Precharge and equalisation time of a bit-line pair

STATEMENT

Two equal bit lines, each of capacitance C, are connected at t = 0 to a supply V_DD through equal precharge resistances Rp and to each other through an equaliser resistance Re. The difference between the line voltages then decays with the time constant

τd = C / (1/Rp + 2/Re),

while the distance of their mean from V_DD decays with the time constant

τc = Rp C.

An initial difference V₀ > 0 falls to a residue ε, with 0 < ε < V₀, after

t_d = τd ln(V₀/ε).

An initial mean deficit m₀ > 0 falls to a residue δ, with 0 < δ < m₀, after

t_c = τc ln(m₀/δ).

Recovery that meets both requirements takes the larger of the two times,

t_rec = max(t_d, t_c).

If a read has lowered one line by V₀ and left the other at V_DD, then m₀ = V₀/2.

PREMISES AND CONVENTIONS

1. Each line is one node with a constant capacitance C to ground. There is no capacitance between the lines and no resistance along them.

2. From t = 0 onward, the two precharge devices and the equaliser are constant resistances Rp, Rp and Re, all positive and finite. They turn on together at t = 0.

3. The supply V_DD is constant. The memory cells and the sense amplifier are disconnected during recovery, and leakage is zero.

4. The line voltages v₁ and v₂ are measured from ground. Line 1 is the one that the read has discharged.

The calculation uses the deficits of the lines from the supply,

u₁ = V_DD − v₁,  u₂ = V_DD − v₂,

and two combinations of them, the difference and the mean:

d = u₁ − u₂ = v₂ − v₁,  m = (u₁ + u₂)/2.

With these signs, d is positive after line 1 has been discharged, and m is positive when the mean line voltage lies below the supply. The inverse relations are

u₁ = m + d/2,  u₂ = m − d/2.

PROOF OF THE TWO TIME CONSTANTS

Step 1: current balance. The current that charges line 1 is C dv₁/dt. It arrives from the supply through Rp and from line 2 through Re, so Kirchhoff's current law gives

C dv₁/dt = (V_DD − v₁)/Rp + (v₂ − v₁)/Re.

For line 2 the equaliser current has the opposite sign:

C dv₂/dt = (V_DD − v₂)/Rp − (v₂ − v₁)/Re.

Because V_DD is constant, du₁/dt = −dv₁/dt and du₂/dt = −dv₂/dt. Substitution of the deficits turns the two equations into

C du₁/dt = −u₁/Rp − (u₁ − u₂)/Re,  (1)

C du₂/dt = −u₂/Rp + (u₁ − u₂)/Re.  (2)

Step 2: the difference. Subtract (2) from (1). The precharge terms combine to −(u₁ − u₂)/Rp. The equaliser terms have opposite signs in the two equations, so they add to −2(u₁ − u₂)/Re. Hence

C dd/dt = −(1/Rp + 2/Re) d,  (3)

where dd/dt denotes the time derivative of the difference d. Division by C gives a decay rate 1/τd with

1/τd = (1/Rp + 2/Re)/C.

Step 3: the mean. Add (1) and (2) and divide by two. The equaliser terms cancel, because the charge that leaves one line through Re enters the other. What remains is

C dm/dt = −m/Rp.  (4)

The decay rate of the mean is therefore 1/τc = 1/(Rp C), whatever the value of Re.

Step 4: solution. Equations (3) and (4) each contain one unknown. Multiply (3), divided by C, by exp(t/τd). The product rule then gives

d/dt [d(t) exp(t/τd)] = 0.

The bracket keeps its initial value d₀, so

d(t) = d₀ exp(−t/τd).  (5)

The same step with τc gives

m(t) = m₀ exp(−t/τc).  (6)

This proves the two time constants for any initial voltages of the lines.

Step 5: origin of the factor two. Suppose that m = 0, so that the deficits are d/2 and −d/2. By symmetry the midpoint of the equaliser resistance is then at V_DD. Each line sees a resistance Re/2 to that fixed potential, in parallel with Rp. The conductance that restores each line is 1/Rp + 2/Re, in agreement with (3).

PROOF OF THE RECOVERY TIMES

Set d₀ = V₀ in (5) and require d(t_d) = ε:

V₀ exp(−t_d/τd) = ε.

Taking the logarithm gives t_d = τd ln(V₀/ε). Since (5) decreases strictly with time, the difference exceeds ε before t_d and stays below ε after it. The crossing time is thus also the time from which the requirement remains fulfilled. The same argument applied to (6) gives t_c = τc ln(m₀/δ).

Both requirements hold from the later of the two crossings onward, which proves t_rec = max(t_d, t_c). At and after t_rec the inverse relations bound the distance of either line from the supply:

|V_DD − vᵢ| ≤ m + d/2 ≤ δ + ε/2,  i = 1, 2.

Replacing ε by ε/2 lengthens t_d by τd ln 2. The added time does not depend on V₀.

WHICH REQUIREMENT SETS THE RECOVERY TIME

Define the ratio of the time constants,

k = τc/τd = 1 + 2Rp/Re.  (7)

It exceeds one for every positive finite Rp and Re, so the difference decays faster than the mean. Without the equaliser, which is the limit Re → ∞, k tends to one and both time constants equal Rp C. The equaliser therefore shortens t_d by the factor k and leaves t_c unchanged.

From the expressions for the two times, t_c exceeds t_d exactly when

k ln(m₀/δ) > ln(V₀/ε).  (8)

After a one-sided read, m₀ = V₀/2. If the permitted mean deficit is chosen as δ = ε/2, the two logarithms are equal and (8) reduces to k > 1. Under that choice the mean sets the recovery time. A looser mean requirement, with δ larger than ε/2, reduces the logarithm on the left and can reverse the order.

THE LINE THAT WAS NOT DISCHARGED

After a one-sided read the initial values are u₁(0) = V₀ and u₂(0) = 0, hence d₀ = V₀ and m₀ = V₀/2. The inverse relations with (5) and (6) give

u₁(t) = (V₀/2) [exp(−t/τc) + exp(−t/τd)],  (9)

u₂(t) = (V₀/2) [exp(−t/τc) − exp(−t/τd)].  (10)

Since τd < τc, the bracket in (10) is positive for t > 0. Line 2 starts at the supply, drops below it while it gives charge to line 1, and then returns.

The time of its lowest voltage follows from du₂/dt = 0:

(1/τd) exp(−t/τd) = (1/τc) exp(−t/τc).

Rearranged, this reads exp[t(1/τd − 1/τc)] = τc/τd = k. The difference of the rates is 2/(Re C), so

t* = (Re C/2) ln(1 + 2Rp/Re).  (11)

This is the sole stationary point. As u₂ is zero at t = 0, positive afterwards and tends to zero at late times, the point is the maximum of the deficit.

To find its size, use 1/τd − 1/τc = (k − 1)/τc. Then t*/τc = ln k/(k − 1), and the first exponential in (10) is k^(−1/(k−1)). The stationarity condition says that the second exponential is the first divided by k. Therefore

u₂(t*) = (V₀/2) (1 − 1/k) k^(−1/(k−1)).  (12)

Both factors after V₀/2 are below one, so the dip of line 2 is smaller than half of the read difference.

CHARGE AND ENERGY OF A COMPLETE RECOVERY

The supply current is (u₁ + u₂)/Rp = 2m/Rp. For a one-sided read, integration of (6) from zero to infinity gives the charge

Q = (2/Rp)(V₀/2) τc = C V₀.

The supply delivers the energy

E_s = V_DD Q = C V₀ V_DD.  (13)

The energy stored on the lines rises by

ΔE = (C/2)[V_DD² − (V_DD − V₀)²] = C V₀ V_DD − C V₀²/2,

since line 2 starts and ends at V_DD. Energy conservation leaves for the heat in the three resistances

E_h = E_s − ΔE = C V₀²/2.  (14)

Neither energy depends on Rp or Re. The resistances do determine where the heat appears. The equaliser carries the voltage d, so its heat is

E_e = ∫₀^∞ d²/Re dt = V₀² τd/(2Re).

Division by (14) gives its share,

E_e/E_h = τd/(Re C) = Rp/(Re + 2Rp).  (15)

The share lies below one half for every positive Re. These energies concern the bit lines and the resistances; energy that switches the devices on and off is outside the stated circuit.

CHOICE OF RESISTANCES FOR A GIVEN TIME

Let a time T be allowed for recovery. Write Gp = 1/Rp, Ge = 1/Re, Lc = ln(m₀/δ) and Ld = ln(V₀/ε). The conditions t_c ≤ T and t_d ≤ T are

Gp ≥ C Lc/T,  Gp + 2Ge ≥ C Ld/T.  (16)

Take the total conductance S = 2Gp + Ge of the three devices as the quantity to be made small. It can be rewritten as

S = (3/2) Gp + (1/2)(Gp + 2Ge).

Insert the two lower bounds from (16):

S ≥ C (3Lc + Ld)/(2T).  (17)

Equality requires that both conditions in (16) hold as equalities, which gives

Gp = C Lc/T,  Ge = C (Ld − Lc)/(2T).  (18)

If Ld > Lc, both conductances are positive and (18) is the minimum. The difference and the mean then reach their residues at the same time T.

If Ld ≤ Lc, the choice Gp = C Lc/T with Ge = 0 meets both conditions. It is also the minimum, because S ≥ 2Gp ≥ 2C Lc/T. In that case the timing requirements need no equaliser.

The split in (18) has a direct reading. The precharge devices are sized by the mean, which the equaliser cannot move. The equaliser supplies the remaining decay rate of the difference. One unit of conductance placed in the equaliser raises the rate of the difference by 2/C. The same unit divided equally between the two precharge devices raises it by 1/(2C). Per unit of total conductance, the equaliser is thus four times as effective on the difference.

NUMERICAL ILLUSTRATION: SRAM RECOVERY AFTER A 100 mV READ

Consider a model SRAM column in which a read has lowered one bit line by V₀ = 100 mV and left the other at the supply. The assumed parameters are C = 50 fF per line, Rp = 2000 Ω, Re = 1000 Ω and V_DD = 0.8 V. The next access requires a difference of at most ε = 1 mV and a mean deficit of at most δ = 5 mV. All results below belong to this model.

The time constants are

τd = C/(1/Rp + 2/Re) = 20 ps,

τc = Rp C = 100 ps.

The difference reaches its residue after

t_d = τd ln(V₀/ε) = 92.1 ps.

The mean deficit starts at V₀/2 = 50 mV and reaches its residue after

t_c = τc ln[V₀/(2δ)] = 230 ps.

The mean is the slower requirement, so t_rec = 230 ps. At t_d, when the difference has already met its limit, the mean deficit is 19.9 mV and still exceeds the permitted value. Ending the precharge at t_d would therefore leave the lines equalised but insufficiently charged.

The line that was not discharged reaches its lowest voltage at t* = 40.2 ps, where it lies 26.7 mV below the supply. A complete recovery draws 4 fJ from the supply, of which 0.250 fJ becomes heat in the three resistances.

Since t_d is shorter than t_c, the equaliser can be made weaker without lengthening the recovery. Equation (18) with T = t_rec keeps Rp at 2000 Ω and raises Re to 4000 Ω. The total conductance falls to 0.625 of its original value, and the recovery time remains 230 ps.

The equaliser resistance Re is varied in the plot of t_d and t_c, while Rp = 2000 Ω, C = 50 fF, V₀ = 100 mV, ε = 1 mV and δ = 5 mV are held fixed. The time t_d rises with Re and meets the constant t_c at Re = 4000 Ω. Below this resistance the mean sets the recovery time, and above it the difference does.

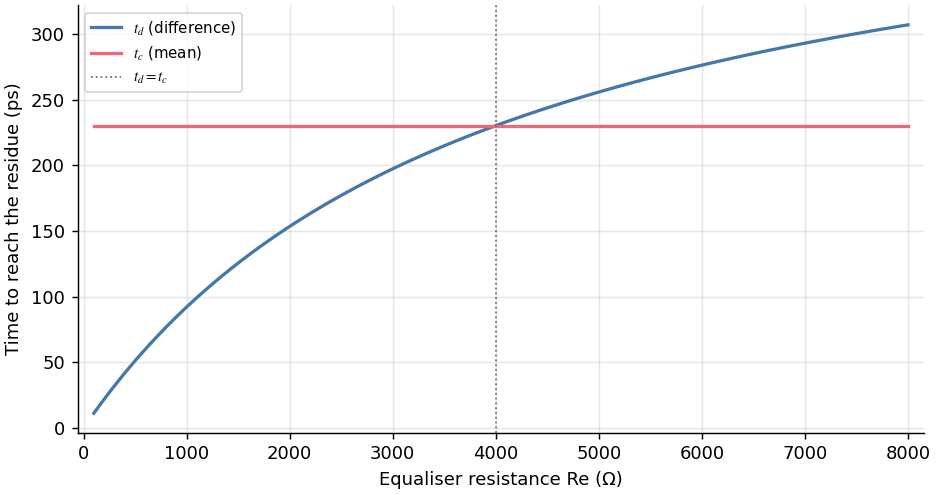

